Infrared light trapped inside a silicon plate can reveal how far the Si–H bonds on its surface lean from the surface normal. One compares the absorption of p light, whose field lies in the plane of incidence, with that of s light, whose field lies across it. The next sample should be a surface whose bonds are expected to stand upright, and the decision to make first is which polarizer to use. The curves come from a model in which all bonds share one tilt and point in random directions around the normal.

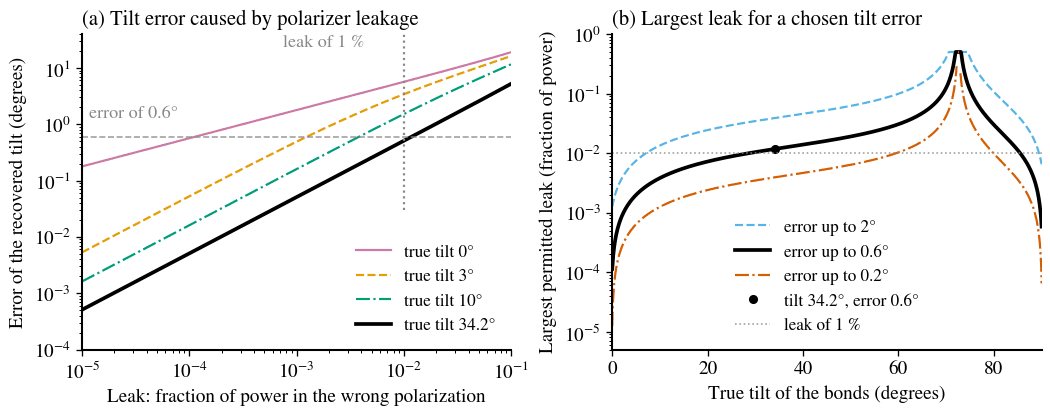

**Why upright bonds need their own specification**

In panel (a), find where the pink line and the thick black line cross the dashed grey level. Both crossings mean the same error, but they lie about two powers of ten apart in leak. A polarizer that just serves for bonds at 34.2° is therefore far too leaky for upright ones.

The slopes explain this. Across the panel the leak grows by four powers of ten. The black line climbs by about four as well, the pink line by only two. Upright bonds absorb no s light, and at small tilts the s absorption grows as the square of the tilt. A false s signal is therefore read as a tilt proportional to the *square root* of the leak. Replacing a 1% polarizer by a 0.1% one improves the upright result only about threefold, since $\sqrt{10}\approx3.2$.

**Choosing the target**

I would aim for a leakage error of at most 2°. In panel (b), follow the light blue curve to the left edge: its height there is the whole leak budget.

The polarizer's own leak must share that budget with its angular setting. Turning a perfect polarizer by a small angle $\delta$ puts a fraction $\sin^2\delta$ of the power into the wrong polarization. A workable split is:

- polarizer leak: at most $5\times10^{-4}$;
- angular setting: within 1.2°, which adds $\sin^2 1.2^\circ\approx4.4\times10^{-4}$.

The sum is $9.4\times10^{-4}$. Check it against the left end of the light blue curve: it fits, with a little to spare.

A target of 0.6° would cut the budget roughly tenfold. Even with a perfect polarizer, the angle would then have to be right to about 0.6°. For upright bonds in this model, a small setting error appears as a false tilt of almost the same size.

**The measurement**

1. Before mounting the sample, send unpolarized light through two identical polarizers, first parallel and then crossed. For small leaks, the crossed-to-parallel power ratio is about twice the leak of one polarizer. Reject the pair if the ratio exceeds $10^{-3}$.
2. Record the p spectrum, then s spectra at several polarizer angles around the nominal s setting. The Si–H band should be weakest at the true setting; use that angle.
3. Average until the noise in the s band area is well below a thousandth of the p band area. If the s band is still lost in the noise, that is a result too: the tilt is below about 2°.
4. Otherwise, convert the ratio of band areas to a tilt. A result below 2° is compatible with upright bonds. A result of 6°, well outside the noise, would need another cause than this leak. With a 1% polarizer it would decide nothing: look where the pink line meets the dotted vertical line.

**Why this sample is worth the effort**

Converting a ratio to an angle requires the field inside the atomic layer, and hence an assumed permittivity, here 1.5. For the 34.2° example, values from 1 to 2 would move the answer from about 46° to 27°, far more than the leak does. Upright bonds escape most of this problem: their s absorption is zero for any permittivity. The test for "upright" is therefore firmer than a tilt quoted in mid-range.

**When to keep the 1% polarizer**

For other samples, use the thick black curve in panel (b). Wherever it runs above the dotted line, a total leak of 1% keeps the error within 0.6°. The black dot only just qualifies, so it leaves little room for a careless angle setting. Leakage does least harm at the sharp peak, where bonds absorb s and p light equally and mixing the two changes nothing. But the peak is no place for a precise tilt: measuring the p-to-s ratio 0.1 too high there lowers the answer by nearly 7°, against 0.6° at the black dot.